Dear colleague,

A DRAM cell that is read repeatedly and never restored loses the same fraction of its signal at each read. The common factor fixes the ratio of successive signals, but the absolute signal also depends on which read carries the number 1. Below, a wrong count comes first, then its correction, both applied to an older planar cell with a bitline-to-cell capacitance ratio of 10.

## Premises and notation

The storage capacitor has capacitance $C_s$ and the bitline has capacitance $C_b$; both are constant. Before the first read the cell node is at $V_c$. Each read has three steps:

1. With the access transistor off, the bitline is precharged to $V_{pre}$ and then left floating.
2. The access transistor turns on, and charge flows until cell and bitline have the same voltage.
3. The bitline voltage is recorded, and the access transistor turns off.

The sense amplifier draws no charge and does not drive the bitline while the cell is connected, so nothing is written back. Leakage and coupling from the wordline are set to zero.

The signal of a read is the bitline voltage after charge sharing minus $V_{pre}$. I write

$$u = V_c - V_{pre}, \qquad \kappa = \frac{C_b}{C_s}, \qquad r = \frac{C_s}{C_s+C_b} = \frac{1}{1+\kappa}.$$

For the numbers, the exercise sets $V_c$ to 5 V and $V_{pre}$ to 2.5 V, so that $u$ is 2.50 V.

## An attempt that is wrong

**The following attempt contains an error, and its final result is wrong.**

Let $x_n$ be the cell voltage minus $V_{pre}$ after $n$ completed reads. At the next read the bitline starts at $V_{pre}$, so its own excess voltage is zero. Conservation of charge, with voltages measured from $V_{pre}$, gives

$$C_s x_n + C_b\cdot 0 = (C_s + C_b)\,x_{n+1},$$

and hence $x_{n+1} = r\,x_n$. The starting value is $x_0 = u$, so

$$x_n = u\,r^n .$$

After charge sharing, cell and bitline are at the same voltage. The signal therefore equals the excess voltage of the cell:

$$s_n = x_n = u\,r^n .$$

The sequence begins at $n=0$, so the first read is $n=0$, the second is $n=1$, and the $k$-th is $n=k-1$. The signal of the $k$-th read would then be

$$s_k^{\text{wrong}} = u\,r^{\,k-1} \qquad \textbf{(wrong)}.$$

For the planar cell this puts the first signal at 2500 mV.

## The symptom

Set $k=1$ in the wrong result. The first signal is $u$, whatever the bitline capacitance. The bitline would rise from $V_{pre}$ all the way to $V_c$, and since the cell ends at the same voltage as the bitline, the cell would still be at $V_c$.

Now draw up the charge balance of that read. The bitline has gained $C_b u$, while the cell has lost $C_s(V_c - V_c) = 0$. Charge has appeared on an isolated pair of capacitors, which contradicts the conservation law from which the attempt began.

The sum over many reads shows the same fault. Take $u>0$. Over $N$ reads the cell gives up the charge

$$C_s(x_0 - x_N) = C_s u\,(1-r^N),$$

which is less than $C_s u$ for every finite $N$. The wrong signals, however, would deliver to the bitline

$$C_b\sum_{k=1}^{N} u\,r^{k-1} = C_b u\,\frac{1-r^N}{1-r} = (C_s+C_b)\,u\,(1-r^N),$$

because $1-r = C_b/(C_s+C_b)$. The charge delivered exceeds the charge given up by the factor $1+\kappa$, which is 11 in our cell.

One check does not reveal the slip. The ratio of successive signals is $r$ in the wrong sequence and also in the correct one, since a shift of the index multiplies every term by the same factor. Your data can therefore show the expected ratio from read to read while the absolute scale of the formula is wrong.

## The faulty line

The recursion is sound, and so is $x_n = u\,r^n$. The faulty line is

> "The sequence begins at $n=0$, so the first read is $n=0$."

The index $n$ was defined as the number of completed reads. The value $x_0$ describes the cell before it has been connected to the bitline, so $x_0$ is a stored voltage and no signal. The equality of cell and bitline voltage, which turns $x_n$ into a signal, holds after a charge sharing, and the first charge sharing produces $x_1$. The relation $s_n=x_n$ thus starts at $n=1$.

## The mended derivation

Number the reads $n=1,2,3,\dots$ and let $V_{n-1}$ be the cell voltage just before read $n$, with $V_0=V_c$. Just before the access transistor turns on, the charge on the two nodes is

$$Q = C_s V_{n-1} + C_b V_{pre}.$$

After it has turned on and the voltages have become equal, the same charge sits on both capacitors at the common voltage $V_n$:

$$Q = (C_s + C_b)\,V_n .$$

Equating the two expressions gives

$$V_n = \frac{C_s V_{n-1} + C_b V_{pre}}{C_s+C_b}.$$

Subtract $V_{pre} = (C_s+C_b)V_{pre}/(C_s+C_b)$ from both sides. The terms with $C_b$ cancel, and

$$V_n - V_{pre} = r\,(V_{n-1}-V_{pre}).$$

The left side is the signal $s_n$ of read $n$, because $V_n$ is also the bitline voltage. For the first read,

$$s_1 = r\,(V_c - V_{pre}).$$

When the access transistor turns off, the cell keeps $V_n$. The precharge that follows resets the bitline and leaves the isolated cell untouched, so the next read starts from $V_n$ and

$$s_{n+1} = r\,(V_n - V_{pre}) = r\,s_n .$$

Together with the value of $s_1$ this gives the result:

$$\boxed{\,s_n = (V_c - V_{pre})\left(\frac{C_s}{C_s+C_b}\right)^{n}, \qquad n = 1,2,3,\dots}$$

The first read already carries one factor $r$. No step used the sign of $V_c-V_{pre}$, so the formula also covers a cell stored below $V_{pre}$; its signals are negative and shrink in magnitude by the same factor.

The charge balance now closes. The bitline receives in $N$ reads

$$C_b\sum_{n=1}^{N} u\,r^n = C_b u\,\frac{r(1-r^N)}{1-r} = C_s u\,(1-r^N),$$

where $r/(1-r)=C_s/C_b$ was used. This equals the charge that the cell gives up. As $N$ grows without bound, the sum tends to $C_s u$, the whole initial excess charge of the cell.

Two limits of the first signal agree with this picture. For $C_b\to 0$ the factor $r$ tends to 1 and $s_1\to u$: a bitline without capacitance takes no charge and follows the cell. For $C_b\to\infty$ with $C_s$ fixed, $r\to 0$ and $s_1\to 0$. The wrong result gives $u$ in both limits.

## The size of the error in the planar cell

The ratio of the wrong signal to the correct one is the same for every read:

$$\frac{s_k^{\text{wrong}}}{s_k} = \frac{1}{r} = 1+\kappa .$$

The difference is

$$s_k^{\text{wrong}} - s_k = s_k\left(\frac1r - 1\right) = \kappa\,s_k .$$

With $\kappa$ equal to 10, the wrong signal is 11 times the correct one, and the error is 10 times the correct signal. The voltages are:

| Read | Correct signal (mV) | Wrong signal (mV) | Error (mV) |
|---|---:|---:|---:|
| 1 | 227 | 2500 | 2270 |
| 2 | 20.7 | 227 | 207 |
| 3 | 1.88 | 20.7 | 18.8 |
| 4 | 0.171 | 1.88 | 1.71 |

Each wrong entry is the correct entry of the row above it, apart from the first, which is the stored excess voltage $u$ itself. After the first read the cell has lost 90.9 percent of that excess.

The slip also changes the number of usable reads. Let $s_{min}$ be the smallest signal magnitude that the sense amplifier resolves, with $|u|r\ge s_{min}$ so that at least the first read succeeds. The condition $|u|\,r^n \ge s_{min}$ becomes, after taking logarithms,

$$n \le \frac{\ln(|u|/s_{min})}{\ln(1+\kappa)} .$$

The number of usable reads is the integer part of the right side. For an assumed $s_{min}$ of 10 mV the right side is 2.30, so this model amplifier can use 2 reads. The wrong count replaces $n$ by $k-1$ and promises one read more, 3 in total. The correct signal of that additional read is 1.88 mV, below the assumed limit.

The plot below shows the correct and the wrong signals of the planar cell against the read number, with $\kappa$ fixed at 10 and $u$ at 2.50 V; the lines between the points only guide the eye. On the logarithmic scale the two sequences are parallel, so their slope does not reveal the slip. The correct signals lie below the assumed limit of 10 mV from read 3 on, the wrong ones only from read 4 on.

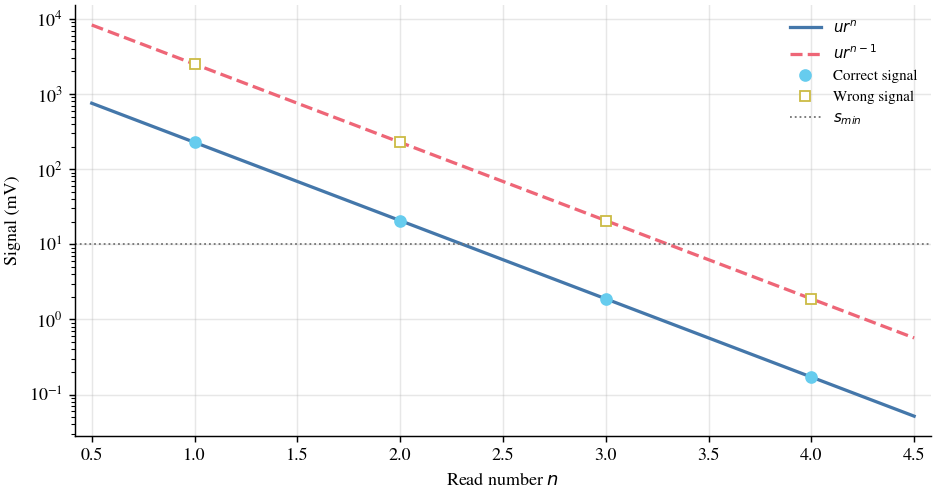

## What to do with your readings

Two successive signals give the capacitance ratio under either numbering:

$$\frac{C_b}{C_s} = \frac{s_n}{s_{n+1}} - 1 .$$

The stored voltage is where the numbering matters. From $s_1=ur$ and $s_2=ur^2$ it follows that

$$V_c - V_{pre} = \frac{s_1^2}{s_2}.$$

The wrong formula would instead identify $V_c-V_{pre}$ with the first reading $s_1$. In the planar cell that reading is 227 mV, and you would infer a stored voltage of 2.73 V in place of 5 V.

On a plot of $\ln(|s_n|/1\,\text{V})$ against $n$, the readings lie on a straight line of slope $\ln r$, beginning at $n=1$. Its extrapolation to $n=0$ gives $\ln(|V_c-V_{pre}|/1\,\text{V})$. That point belongs to the cell before the first read, and no bitline signal corresponds to it.